Energy contamination when a molecular ion breaks up before deceleration

A molecular ion that is transported fast and slowed just before the target shares its final energy among its atoms. If it breaks up before it is slowed, its fragments no longer share the slowing. This guide derives the energy with which each fragment arrives. At each "Predict", cover the lines below it and commit to an answer before reading on.

1. Premises and conventions

The molecule has mass M and charge +e, where e is the positive elementary charge. It breaks into two fragments, one of mass m and one of mass M − m. One fragment keeps the charge +e and the other is neutral. The symbol m stands for whichever fragment is being followed.

Potentials are measured from the target, which is at 0. The ion source is at +V2. The beamline between extraction and decelerator is at V2 − V1, with V1 > V2 > 0, so the beamline is negative with respect to the target.

The derivation uses these premises:

(a) The molecule starts at rest in the source, and all speeds are non-relativistic.
(b) The potentials are constant in time. The beamline is field-free. In the decelerator the potential depends on the distance along the beam axis alone and rises strictly from V2 − V1 to 0.
(c) The molecule and its fragments move along the axis, with a clear straight path to the target. Electrostatic force on the net charge is the only external force, so a neutral fragment moves freely.
(d) Breakup takes place in the beamline. It changes neither the total momentum nor the total translational kinetic energy. The energy needed to break the bond comes from internal excitation of the molecule.

2. The intact molecule

Predict: what is the molecule's kinetic energy in the beamline, and what is it at the target?

A charge +e that moves from potential φa to potential φb gains the kinetic energy e(φa − φb). From source to beamline the gain is

K(beamline) = e[V2 − (V2 − V1)] = eV1.

From beamline to target the potential rises by

0 − (V2 − V1) = V1 − V2,

so the molecule loses e(V1 − V2) and arrives with

K(target) = eV1 − e(V1 − V2) = eV2.

V1 therefore sets the transport energy and V2 sets the final energy. The shape of the potential between the end points has dropped out.

All parts of an intact molecule share its centre-of-mass velocity. Kinetic energy at a common velocity is proportional to mass, so the part of mass m carries the fraction m/M of the translational energy. Its intended energy at the target is

E(intended) = (m/M) eV2.

3. What breakup does to the velocities

Predict: the molecule travels at speed v and splits as described in premise (d). Does the lighter fragment run ahead?

Let w be the velocity of fragment m relative to its partner. Momentum conservation fixes the two velocities as

v(m) = v + (M − m)w/M,
v(partner) = v − mw/M.

Their difference is w. The total momentum is Mv, because the two terms in w are +m(M − m)w/M and −(M − m)mw/M, which cancel.

Now add the kinetic energies. The terms linear in w cancel for the same reason, and the quadratic terms combine:

½m v(m)² + ½(M − m) v(partner)²
= ½Mv² + ½[m(M − m)² + (M − m)m²]w²/M²
= ½Mv² + ½[m(M − m)/M]w².

Premise (d) says that this total equals ½Mv². The last term must then vanish, and since m(M − m)/M is positive, w = 0. Neither fragment runs ahead; both keep the velocity v.

The beamline speed follows from ½Mv² = eV1, which gives v² = 2eV1/M. Just after breakup, fragment m has

E(start) = ½mv² = (m/M) eV1.

This holds for a charged and for a neutral fragment, because the field-free beamline exerts no force on either.

4. The neutral fragment

Predict: how much of this energy does the decelerator remove from a neutral fragment?

It removes none, because the net charge is zero. The fragment arrives with

E(neutral) = (m/M) eV1.

Dividing by the intended energy gives

E(neutral)/E(intended) = [(m/M) eV1]/[(m/M) eV2] = V1/V2.

The mass fraction cancels. A light and a heavy neutral fragment exceed their intended energies by the same factor, which is larger than 1 because V1 > V2.

5. The charged fragment

Predict: does the charged fragment lose the fraction m/M of the molecule's loss, or all of it?

The loss depends on charge, not on mass. The fragment carries the whole charge +e, so it loses the whole amount e(V1 − V2). If it gets through, it arrives with

E(charged) = (m/M) eV1 − e(V1 − V2).

To find out whether it gets through, follow it inside the decelerator. After it has climbed a potential rise u, its kinetic energy is

K(u) = (m/M) eV1 − eu.

This falls steadily as u grows and reaches zero at

u(stop) = (m/M) V1.

The full rise is V1 − V2. If u(stop) is smaller than that, the fragment comes to rest inside the decelerator. The field there still pushes it towards the beamline, so it is turned back. The condition u(stop) < V1 − V2 is the same as E(charged) < 0. A negative value of the formula is therefore not an arrival energy but the sign that the fragment does not arrive.

Predict: which mass fraction separates arrival from return?

Setting E(charged) > 0 and dividing by eV1 gives the condition for arrival with positive energy:

m/M > 1 − V2/V1.

At equality the fragment reaches the target plane with zero kinetic energy. Below equality it is turned back.

6. Two checks

First check: energy balance. Suppose that the charged fragment, of mass m, does arrive. Its neutral partner has mass M − m and arrives with [(M − m)/M] eV1. The sum is

(m/M) eV1 − e(V1 − V2) + [(M − m)/M] eV1 = eV1 − e(V1 − V2) = eV2.

This is the energy of the intact molecule at the target. It has to be, since the same total charge has crossed the same potential difference and breakup has left the translational energy unchanged.

Second check: move the breakup point. Relax the location in premise (d) and let the molecule break inside the decelerator, where a potential rise h still lies ahead, with 0 ≤ h ≤ V1 − V2.

Predict: what should both fragment energies become as h goes to zero?

At the breakup point the intact molecule has kinetic energy e(V2 + h), because it would still lose eh and finish with eV2. Fragment m takes the share m/M. If neutral, it keeps that share:

E(neutral, h) = (m/M) e(V2 + h) = E(intended) + (m/M) eh.

If charged, it loses a further eh:

E(charged, h) = (m/M) e(V2 + h) − eh = E(intended) − (1 − m/M) eh.

As h goes to zero, both become the intended energy: a molecule that breaks at the end of the decelerator has already been slowed as a whole. At h = V1 − V2 the two lines return the results of sections 4 and 5. Between these ends, the neutral fragment's excess grows in proportion to the potential rise it has escaped.

7. The result

For breakup in the beamline, under premises (a) to (d):

Intended energy of the part m: (m/M) eV2.
Neutral fragment: (m/M) eV1, which is V1/V2 times the intended energy.
Charged fragment: (m/M) eV1 − e(V1 − V2) if this is positive; the fragment is turned back if it is negative.

8. Numerical illustration: As2+ slowed before the target

Take As2+, the singly charged diatomic ion, extracted at V1 = 8 kV and decelerated to a final energy of 2 keV, so that V2 = 2 kV. It breaks in the beamline into As+ and As. Setting the masses of the atom and its ion equal gives m/M = 1/2 for both fragments.

Predict: before calculating, decide which of the two fragments reaches the target.

The decelerator presents a potential rise of

V1 − V2 = 6 kV.

Each arsenic atom in an intact molecule arrives with the intended energy

½eV2 = 1 keV.

Just after breakup each fragment has

½eV1 = 4 keV.

The neutral atom keeps this energy to the target. It arrives with 4 times its intended energy, in agreement with V1/V2.

For the charged fragment the formula gives

½eV1 − e(V1 − V2) = −2 keV.

The value is negative, so As+ is turned back. The mass-fraction test agrees: arrival with positive energy would require m/M above 0.750, and the fragment has 1/2. It stops after climbing 4 kV of the 6 kV rise.

Each such breakup therefore delivers one arsenic atom at 4 keV and no incident ion charge, in place of two atoms at 1 keV each and one charge +e.

The plot below shows the three energies of section 7 against the mass fraction m/M, with V1 = 8 kV and V2 = 2 kV held fixed. The line for the charged fragment crosses zero at m/M = 0.750; its negative values to the left of that point, including the one for As+ at m/M = 1/2, are not arrival energies but mean that the fragment is turned back. The line for the neutral fragment lies above the intended energy by the same factor at every mass fraction.

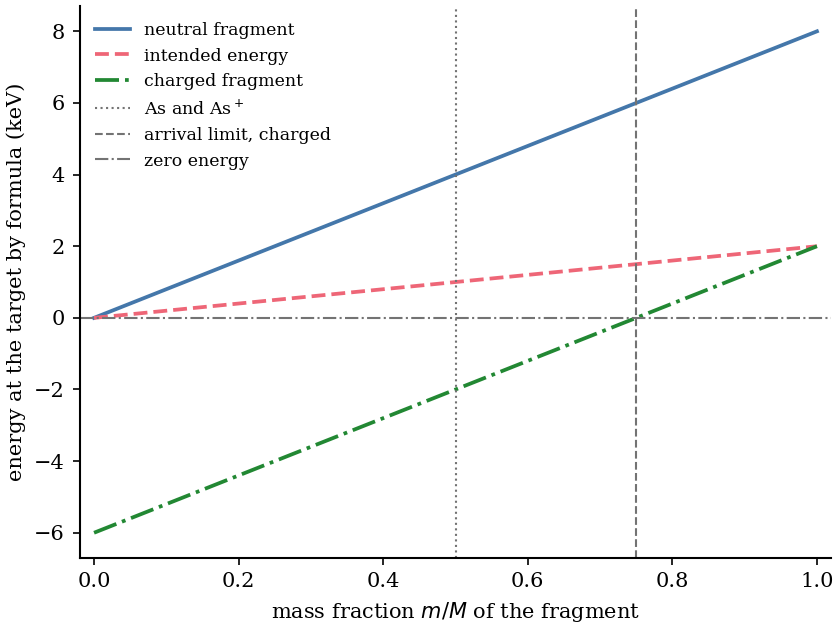

